Accumulation-slope extrapolation of the insulator capacitance

In accumulation, the capacitance C of a metal-insulator-semiconductor capacitor contains the insulator capacitance C_ox in series with the capacitance of the accumulation layer. The bias derivative of C supplies the information needed to separate the two. The result derived here is

√(|dC/dV| / C) = √(q/(2kT)) · (1 − C/C_ox).

Plotted against C, the left side is a straight line that meets the C axis at C_ox.

1. Premises and sign conventions

The capacitor has a metal gate, an insulator and a uniformly doped p-type semiconductor. All charges and capacitances are per unit area. The elementary charge is q > 0, k is the Boltzmann constant and T is the temperature.

The premises are:

• The problem is one-dimensional. Series resistance, insulator leakage and gate depletion are absent.
• The insulator permittivity is independent of field, so C_ox is constant.
• The acceptors, of density N_A, are fully ionised. The electron charge is omitted.
• The holes obey Boltzmann statistics and respond to the local classical potential. They follow both the dc bias and the ac signal.
• The interface carries a fixed charge Q_f. The charge in traps changes neither with the ac signal nor along the dc sweep. Section 6 relaxes the second half of this premise.

V is the gate voltage relative to the semiconductor bulk. The potential ψ(x) is zero in the bulk, and x runs from the interface into the semiconductor. Accumulation of holes means ψ(0) < 0, so it is convenient to use the positive quantities

φ = −ψ(0) and u = qφ/(kT).

Let Q_s be the charge in the semiconductor, which is positive in accumulation. The gate charge is −(Q_s + Q_f). The gate voltage is the sum of the insulator drop, the surface potential and the gate-to-semiconductor work-function difference. Collecting the constant terms in the flat-band voltage V_FB gives

W ≡ V_FB − V = φ + Q_s/C_ox.   (1)

W is positive in accumulation and grows as V becomes more negative. The measured capacitance is the derivative of the gate charge with respect to V. Since Q_f is constant and dW = −dV,

C = dQ_s/dW.   (2)

2. Charge of the accumulation layer

Define v(x) = −qψ(x)/(kT). The hole density is p = N_A exp(v), and the charge density is q(p − N_A). Poisson's equation with semiconductor permittivity ε_s becomes

d²v/dx² = [q²N_A/(ε_s kT)] · (exp(v) − 1).

Multiply both sides by dv/dx and integrate from the bulk, where v = 0 and dv/dx = 0:

½ (dv/dx)² = [q²N_A/(ε_s kT)] · (exp(v) − v − 1).

In accumulation v decreases from u at the interface to zero in the bulk, so dv/dx is negative. Gauss's law gives the semiconductor charge as Q_s = −ε_s (kT/q) (dv/dx) at x = 0. Therefore

Q_s = Q_0 √(exp(u) − u − 1), with Q_0 = √(2 ε_s kT N_A).   (3)

The semiconductor capacitance is C_s = dQ_s/dφ. Because du/dφ = q/(kT), differentiation gives

C_s = (q/(kT)) · Q_0 · (exp(u) − 1) / [2 √(exp(u) − u − 1)].   (4)

3. How fast the semiconductor capacitance grows

The slope of the C-V curve depends on the relative growth rate of C_s. Define

D(u) = d(ln C_s)/du.

Taking the logarithm of equation (4) and differentiating gives

D = exp(u)/(exp(u) − 1) − (exp(u) − 1)/[2(exp(u) − u − 1)].

Over a common denominator this is

D = exp(u) · (sinh u − u) / [(exp(u) − 1)(exp(u) − u − 1)].   (5)

For u > 0 every factor is positive, so C_s increases monotonically with band bending. As u grows, the numerator approaches exp(2u)/2 and the denominator approaches exp(2u). Hence D → 1/2.

This limit has a simple origin. When exp(u) dominates u + 1, the charge follows Q_s = Q_0 exp(u/2). Its derivative is C_s = qQ_s/(2kT), which grows with the same exponential exp(u/2). Working with the full expression (5) proves that the limit also holds after the second differentiation.

4. From band bending to gate voltage

Differentiate equation (1) with respect to φ:

dW/dφ = 1 + C_s/C_ox.

Equation (2) then gives the series combination

C = C_s/(dW/dφ) = C_ox C_s/(C_ox + C_s).   (6)

Introduce the fractional distance of C from the insulator capacitance:

r = 1 − C/C_ox = C_ox/(C_ox + C_s).   (7)

Three derivatives are needed:

• From equation (6), dC/dC_s = C_ox²/(C_ox + C_s)² = r².
• From the definition of D, dC_s/dφ = (q/(kT)) D C_s.
• From equation (1), dφ/dW = C_ox/(C_ox + C_s) = r.

The chain rule multiplies them:

dC/dW = (q/(kT)) · D · C_s · r³.

Equations (6) and (7) also give C_s r = C. One factor r therefore combines with C_s, leaving

dC/dW = (q/(kT)) · D · C · r².

The right side is positive and dW = −dV, so dC/dW = |dC/dV|. Dividing by C gives

|dC/dV| / C = (q/(kT)) · D(u) · (1 − C/C_ox)².   (8)

Equation (8) holds at every u > 0 under the stated premises. In strong accumulation D is replaced by its limit 1/2. Since C < C_ox, the positive square root is

y ≡ √(|dC/dV| / C) = √(q/(2kT)) · (1 − C/C_ox).   (9)

This is the required result. The doping and the semiconductor permittivity entered through Q_0, and Q_0 cancels in the logarithmic derivative D. In the limit, neither quantity is needed to find C_ox.

5. Reading the plot

Write m = √(q/(2kT)). Equation (9) is then y = m − (m/C_ox) C. The line has these properties:

• It reaches y = 0 at C = C_ox.
• Its extrapolation to C = 0 gives y = m, a value fixed by temperature.
• Its slope is −m/C_ox.

Two points (C₁, y₁) and (C₂, y₂) determine the intercept on the C axis:

C_ext = (C₂ y₁ − C₁ y₂)/(y₁ − y₂).   (10)

They also determine the intercept on the y axis:

m_ext = (C₂ y₁ − C₁ y₂)/(C₂ − C₁).   (11)

Comparing m_ext with √(q/(2kT)) tests the premises without prior knowledge of C_ox. If the temperature is known and the premises are accepted, one point is sufficient:

C_one = C/(1 − y/m).   (12)

For a gate of area A, the measured total capacitance is AC. The ratio inside y does not contain A. The total capacitance can therefore be plotted directly, and its intercept is A C_ox.

6. Conditions on band bending, statistics and traps

Finite band bending. Equation (5) can be rearranged into

1 − 2D = [(u − 2) exp(u) + u + 2] / [(exp(u) − 1)(exp(u) − u − 1)].   (13)

The numerator and its first derivative vanish at u = 0, and its second derivative is u exp(u). The numerator is therefore positive for u > 0, so 2D < 1. At finite u the data lie below the limiting line by the factor

s(u) = √(2D(u)).

For large u, equation (13) reduces to 1 − 2D ≈ (u − 2) exp(−u).

Insert y₁ = m r₁ s₁ and y₂ = m r₂ s₂ into equation (10). The resulting extrapolation error is

C_ext/C_ox − 1 = r₁ r₂ (s₂ − s₁)/(r₁ s₁ − r₂ s₂).   (14)

A common factor s₁ = s₂ leaves the C-axis intercept unchanged. A difference between the two factors shifts it.

Boltzmann statistics. The surface hole density is p_s = N_A exp(u). Boltzmann statistics require p_s to be small compared with the effective valence-band density of states N_v. The useful range of u thus has two requirements: 1 − 2D must be small, and N_A exp(u) must remain well below N_v. Lower doping reduces p_s at a given u.

Traps that follow the dc sweep. Suppose the trap charge Q_it does not respond to the ac signal but stays in equilibrium with the slow dc bias. Let C_it = dQ_it/dφ. Equation (6) still describes the measured capacitance, but the dc voltage balance now gives

dφ/dW = C_ox/(C_ox + C_s + C_it) = r/(1 + r C_it/C_ox).

Repeating the chain rule with D = 1/2 gives

|dC/dV| / C = (q/(2kT)) · r² / (1 + r C_it/C_ox).   (15)

Equation (9) therefore requires r C_it/C_ox to be small compared with 1. A high measurement frequency that suppresses the ac trap response does not by itself meet this condition, because the traps can still stretch the dc voltage axis.

7. Numerical illustration: p-Si with a 10 nm SiO₂ film at 300 K

The model capacitor has N_A = 10¹⁵ cm⁻³. The static relative permittivity of silicon is 11.7, a compiled value at 300 K (Ioffe Institute). The relative permittivity of the SiO₂ film is assumed to be 3.9, and N_v is assumed to be 2 × 10¹⁹ cm⁻³. The results below are those of this model.

The insulator capacitance used to generate the data is

C_ox = 0.3453 µF/cm².

Two bias points are chosen at u₁ = 5 and u₂ = 7. Equations (1), (3), (4) and (6) give the bias and capacitance. The slopes come from equation (8) with the full D(u), so the data are not forced onto the limiting line.

Point 1:
V − V_FB = −0.230 V
C₁ = 0.2312 µF/cm²
|dC/dV| = 0.4776 µF/(cm² V)
y₁ = 1.437 V^(−1/2)

Point 2:
V − V_FB = −0.461 V
C₂ = 0.2918 µF/cm²
|dC/dV| = 0.1351 µF/(cm² V)
y₂ = 0.6804 V^(−1/2)

At point 2 the surface hole density is 1.10 × 10¹⁸ cm⁻³, which is below one tenth of the assumed N_v. Point 1 has a lower surface density because u₁ < u₂.

Equation (10) extrapolates the two points to

C_ext = 0.3462 µF/cm².

This exceeds the input C_ox by 0.25 %. The sign follows from equation (14): point 2 is deeper in accumulation and has the larger factor s. With the assumed oxide permittivity ε_ox, the thickness ε_ox/C_ext is 9.975 nm.

Equation (11) gives m_ext = 4.328 V^(−1/2), compared with √(q/(2kT)) = 4.398 V^(−1/2). The extrapolated value is lower by 1.6 %, which measures the remaining effect of finite band bending on this intercept.

The replacement of D(u) by its limit 1/2, on which the extrapolation rests, is tested here by plotting y against C from equations (8) and (9), with T = 300 K, N_A = 10¹⁵ cm⁻³ and an oxide thickness of 10 nm held fixed. The full result lies visibly below the straight line at small C and merges with it as C approaches C_ox. Both bias points lie close to the line.

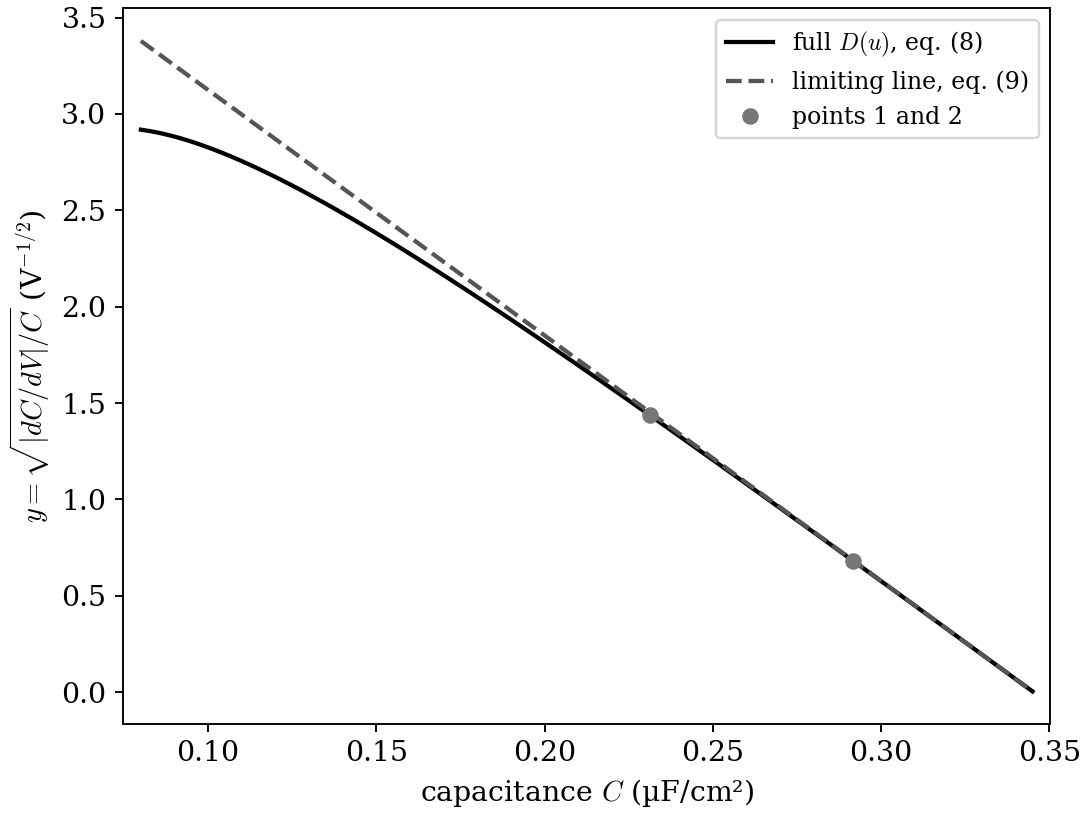

The one-point formula (12), applied to point 2, gives 0.3452 µF/cm². It lies below C_ox by 0.042 %, as required by s₂ < 1.

If C₂ itself were taken as the insulator capacitance, the inferred thickness would be 11.8 nm. The accumulation-layer capacitance causes this overestimate, and the slope extrapolation removes most of it.